# Separating bulk from interface charge in a gate stack

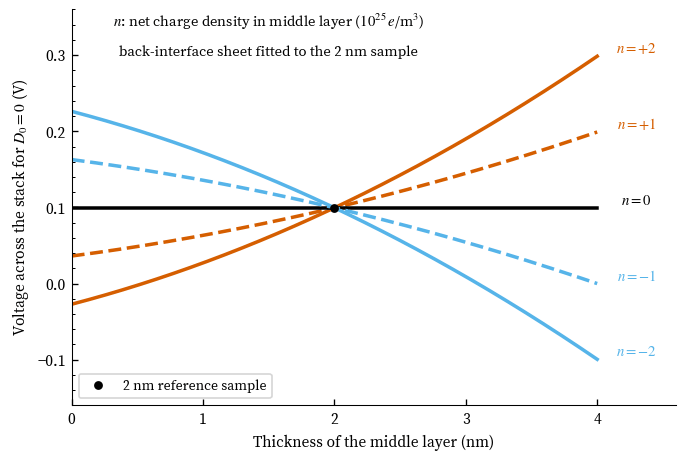

**Figure 1.** Calculated voltage across a three-layer dielectric when the displacement at the gate, $D_0$, is zero, against middle-layer thickness. Relative permittivities from gate to back electrode are 10, 20 and 4; the outer layers are 1.0 and 0.5 nm thick. The middle layer carries a uniform charge density $n$. For each $n$, a charge sheet at its back interface is fitted to the 2 nm model sample (dot), then held fixed as the thickness changes.

All five charge distributions give the same voltage at 2 nm, so one sample cannot tell charge in the middle layer from charge at its back interface. A second thickness can, and 4 nm is a better choice than 1 nm: the gap between the black and solid blue curves is almost three times as wide there. Thickening adds bulk charge and also places it farther from the back electrode, where each charge contributes more voltage. The curves are evenly spaced at 4 nm, so dividing the measured change from 2 to 4 nm by the spacing of neighbouring curves gives $n$ in units of $10^{25}\,e/\mathrm{m^3}$. Electrode work functions, which the model omits, cancel from this change if they are the same in both samples.

A non-zero change would rule out a fixed back sheet acting alone, but a sheet at the front interface could also produce it. The voltage from such a sheet rises or falls linearly with thickness, whereas that from uniform bulk charge is curved. We therefore propose a third sample at 1 nm. On the solid orange curve, a straight line through the points at 2 and 4 nm extrapolates to about 0 V at 1 nm, while the curve itself lies near 0.03 V. Voltages reproducible to a few millivolts would separate the two explanations at this charge density, provided that the densities of bulk and interface charge do not change with thickness.